# How does spin enter the Hubbard local-field factor?

I want to add exchange to the static response of an electron–hole liquid in germanium by means of a Hubbard local-field factor. How do I get $G_+$ and $G_-$ from the exchange ladder, and how much does the result depend on the way I count spin?

## Answer

The spin count sets a factor of two, which in the model below reverses the sign of a long-wavelength response. I will first do the calculation **wrongly** and then mend it.

### Conventions

Start with one species of unpolarized spin-1/2 carriers in three dimensions, at zero temperature, in a neutralizing background. The band is parabolic with mass $m$, the density is $n=k_F^3/(3\pi^2)$, and the interaction is

$$v(q)=\frac{4\pi C}{q^2},\qquad C=\frac{e^2}{4\pi\varepsilon_0\varepsilon}.$$

Let $\chi_0(q)$ be the static Lindhard function of both spins together, with $\chi_0(0)=-mk_F/(\pi^2\hbar^2)$. A weak potential energy $\phi_\sigma=\phi+\sigma\phi_s$ ($\sigma=\pm1$) of wave vector $\mathbf q$ induces $\delta n=\delta n_\uparrow+\delta n_\downarrow$ and $\delta s=\delta n_\uparrow-\delta n_\downarrow$. The local-field factors are defined by

$$\delta n=\chi_0\,[\phi+v(1-G_+)\,\delta n],\qquad \delta s=\chi_0\,[\phi_s-vG_-\,\delta s].\tag{1}$$

Hubbard's approximation has two premises: the carriers keep their free energies, and the ladder element $v(\mathbf k-\mathbf k')$ is replaced by

$$w(q)=\frac{4\pi C}{q^2+k_F^2}.$$

The self-consistent potential $V_\sigma$ then does not depend on $\mathbf k$, and $\delta n_\sigma=\tfrac12\chi_0V_\sigma$.

### The wrong attempt

Let $\delta\rho_{\mathbf k\sigma}$ be the induced density-matrix element between $\mathbf k$ and $\mathbf k+\mathbf q$, so that $\delta n_\sigma=\int_{\mathbf k}\delta\rho_{\mathbf k\sigma}$ with $\int_{\mathbf k}=\int d^3k/(2\pi)^3$. Add the external, Hartree and Fock terms:

$$V_{\mathbf k\sigma}=\phi_\sigma+v(q)\,\delta n-\sum_{\sigma'}\int_{\mathbf k'}v(\mathbf k-\mathbf k')\,\delta\rho_{\mathbf k'\sigma'}\quad\text{(wrong)}.\tag{2}$$

The replacement gives $V_\sigma=\phi_\sigma+(v-w)\,\delta n$, and comparison with (1) yields

$$G_+=\frac wv=\frac{q^2}{q^2+k_F^2},\qquad G_-=0\quad\text{(wrong)}.\tag{3}$$

### The symptom

At large $q$, (3) gives $G_+\to1$. Exchange then cancels the whole Hartree potential, including the half produced by carriers of opposite spin.

To separate this from Hubbard's premises, take a contact interaction $v=U$. The ladder element is already constant and the exchange self-energy is a rigid shift, so neither premise changes anything. At exchange level the compressibility sum rule reads

$$\lim_{q\to0}vG_+=-\frac{d^2e_x}{dn^2},\tag{4}$$

where $e_x$ is the exchange energy per volume. Here $e_x=-\tfrac U2(n_\uparrow^2+n_\downarrow^2)=-Un^2/4$, so (4) requires $G_+=1/2$. The attempt gives $G_+=w/v=1$.

### The faulty line

The fault is the spin sum in (2). The interaction does not flip spin, so the Fock term carries a factor $\delta_{\sigma\sigma'}$. It involves $\delta n_\sigma$, which in a pure density wave is $\delta n/2$. Equation (2) omits this 1/2.

### The mended derivation

Keep the term $\sigma'=\sigma$ and make the same replacement:

$$V_\sigma=\phi_\sigma+v\,\delta n-w\,\delta n_\sigma.$$

The sum and the difference of the two equations $\delta n_\sigma=\tfrac12\chi_0V_\sigma$ are

$$\delta n=\chi_0\left[\phi+\left(v-\frac w2\right)\delta n\right],\qquad \delta s=\chi_0\left[\phi_s-\frac w2\,\delta s\right].$$

Comparison with (1) gives

$$\boxed{G_+=G_-=\frac{w}{2v}=\frac{q^2}{2(q^2+k_F^2)}}\tag{5}$$

The form $w/(2v)$ passes the contact test. In two dimensions, where $v=2\pi C/q$, the same steps give $G_\pm=q/\big[2\sqrt{q^2+k_F^2}\big]$.

A second factor of two remains in three dimensions, and it comes from Hubbard's premises. Write $G_+\to\gamma q^2/k_F^2$ at small $q$, so that (5) has $\gamma=1/2$. The Coulomb exchange energy $e_x=-3Ck_Fn/(4\pi)$ has $d^2e_x/dn^2=-\pi C/k_F^2$, and (4) requires $\gamma=1/4$. Replacing $k_F^2$ by $2k_F^2$ in (5) restores this value.

Such a rescaling cannot repair the spin slip. Putting $4k_F^2$ into (3) also gives $\gamma=1/4$, but leaves $G_+\to1$ at large $q$ and $G_-=0$.

### Size of the error in the electron–hole liquid

For the germanium background I adopt the compiled static dielectric constant $\varepsilon=$ 16.2 (Ioffe Institute). The carriers are a model: one isotropic, spin-1/2 band each for electrons and holes, with an assumed common mass of 0.2 electron masses and an assumed density of 2 × 10¹⁷ cm⁻³ per species. Exchange acts within each species, and correlation is left out. The results below belong to this model.

Apply the same potential energy $\phi$ to both species. Then $\delta n_e=\delta n_h$, the Hartree terms cancel, and

$$\delta n_e=\frac{\chi_0\,\phi}{D(q)},\qquad D(q)=1+vG_+\chi_0.$$

The energy cost of this neutral wave is proportional to $D/|\chi_0|$, so $D<0$ means instability. With $a=\hbar^2/(mC)$,

$$D(0)=1-\frac{4\gamma}{\pi k_Fa},$$

which is negative below the density

$$n_c=\frac1{3\pi^2}\left(\frac{4\gamma}{\pi a}\right)^3.$$

The model has $a=$ 4.29 nm and $k_Fa=$ 0.775, which gives:

| Local-field factor | $\gamma$ | $D(0)$ | $n_c$ (cm⁻³) |
|---|---|---|---|
| Wrong, Eq. (3) | 1 | −0.642 | 8.85 × 10¹⁷ |
| Hubbard, Eq. (5) | 1/2 | 0.179 | 1.11 × 10¹⁷ |
| Eq. (5) with $2k_F^2$ | 1/4 | 0.590 | 1.38 × 10¹⁶ |

Relative to (5), the slip doubles $G_+$ at every $q$, lowers $D(0)$ by $2/(\pi k_Fa)=$ 0.821, and multiplies $n_c$ by 8. At the assumed density it predicts an instability against long neutral waves, whereas both mended forms give a positive $D(0)$.

The zero crossing of $D(0)$ moves up in density by a factor of 8 each time $\gamma$ doubles, as the three curves show for fixed $\varepsilon=$ 16.2 and a mass of 0.2 electron masses. Between 1.11 × 10¹⁷ and 8.85 × 10¹⁷ cm⁻³ per species, a range that contains the assumed density, (3) and (5) give opposite signs. Below this range both predict an instability, and above it neither does.

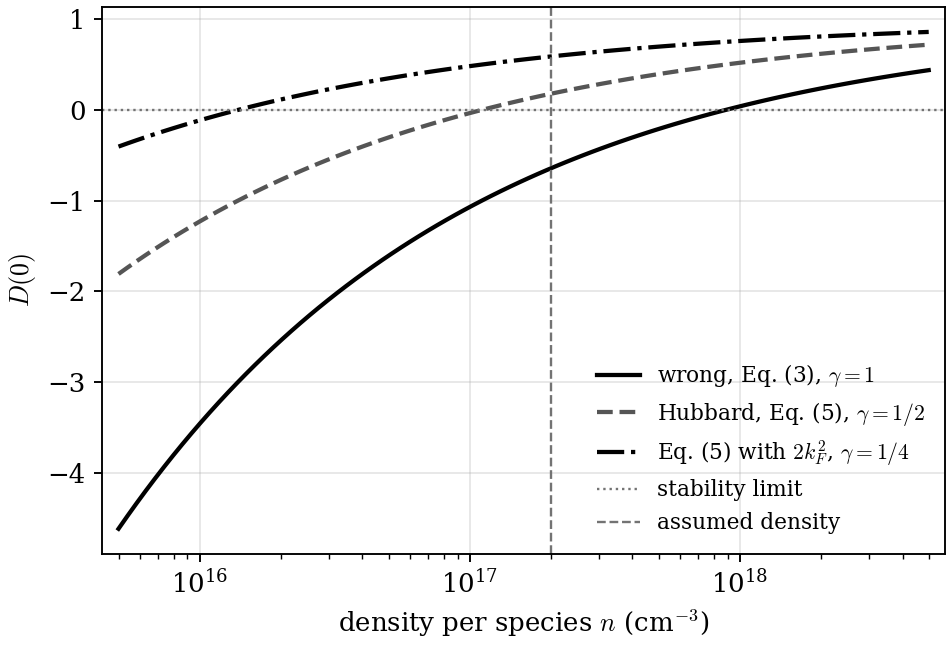

